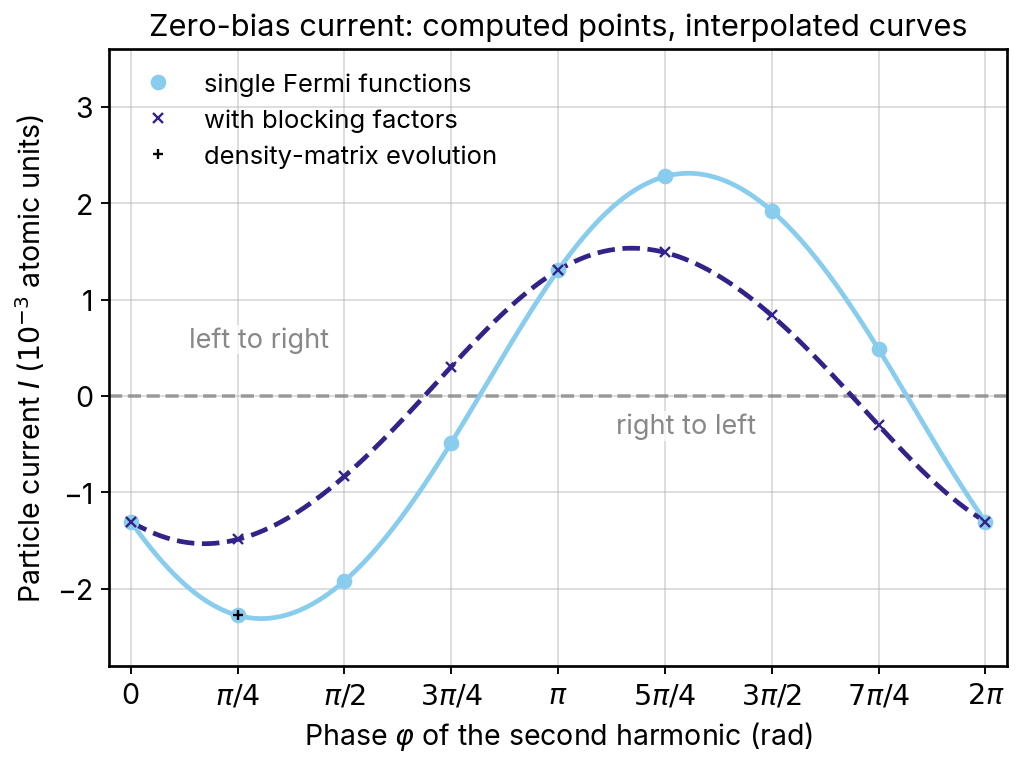

Every point here is a current without a battery. Picture a wire of just two sites between two identical long leads, joined to both in the same way. The leads are filled with electrons to the same level and at the same temperature. We shake the wire: when the energy of one site goes up, the other goes down. The shaking has a basic rhythm plus a second one, twice as fast. The horizontal axis is our first setting, the phase $\varphi$ of that faster rhythm. Above the grey line, electrons flow on average from left to right; below it, from right to left.

Since the leads and contacts favour neither side, the faster rhythm is essential here. With the basic one alone, the whole set-up becomes its own mirror image half a cycle later. Every crossing to the right then has an equally likely twin to the left, and the average current is zero.

How do we calculate such a current? Take an electron arriving from the left with a certain energy. Work out its probability of leaving on the right, perhaps after gaining or losing energy to the shaking. Multiply by the probability that the starting state was occupied. Do this for all energies, then subtract the same sum for electrons coming from the right.

Now the second setting. Two electrons can't share a state, so should we also multiply by the probability that the destination was empty? That extra multiplier is the "blocking factor". Light blue is the calculation without it, dark blue with it. Go to $\varphi = 3\pi/4$ and compare the two markers with the grey line. This setting decides which way the electrons go!

We need a referee. Find the small black plus at $\pi/4$. It comes from following all the electrons through time in a model with long but finite leads, and simply counting the charge that moves. No rule about destinations was put in. See which marker it sits on, and switch the blocking factor accordingly.

Why does that setting work? Imagine three seats, one on the left and two on the right. The left seat and the first right seat are taken. On a signal, everybody moves one seat along. Afterwards both right seats are full and the left one is empty: one person has crossed. A blocking rule would have forbidden that crossing, because the first right seat was taken at the start. But its occupant was leaving in the same move. For electrons that don't repel each other, as in this model, quantum motion does the same bookkeeping: different starting states always lead to different, non-overlapping final states. The exclusion rule is already obeyed, and the blocking factor applies it a second time.

So why do the curves meet at $0$ and at $\pi$? Measure the gap, light blue minus dark blue, first at $\pi/4$ and then at $7\pi/4$. You get the same size with the opposite sign. Those two drives are one film, played forwards and backwards.

Here is the connection. The blocking factor strikes out crossings between two occupied states, but it also strikes out the reverse crossings. If a crossing and its reverse are equally likely, the two mistakes cancel. The gap is what remains when they aren't. Play the film backwards and each crossing swaps roles with its reverse, so the gap changes sign. At $0$ and $\pi$ the film looks the same in both directions. There the gap must equal minus itself, and only zero can do that.

Notice that the current at these two meeting points is not zero. A drive that looks the same backwards in time can still pump. It just can't tell you whether your blocking setting was right, so a test of the program belongs at another phase.

One last reading. Take the height of the black plus, remembering the $10^{-3}$ on the axis, and multiply by the length of one cycle, about 105 atomic units of time. Ignoring the sign, you should get roughly 0.24. Each cycle carries about a quarter of an electron across on average, so one whole electron takes about four cycles. The shaking supplies the push; the phase sets its direction and strength.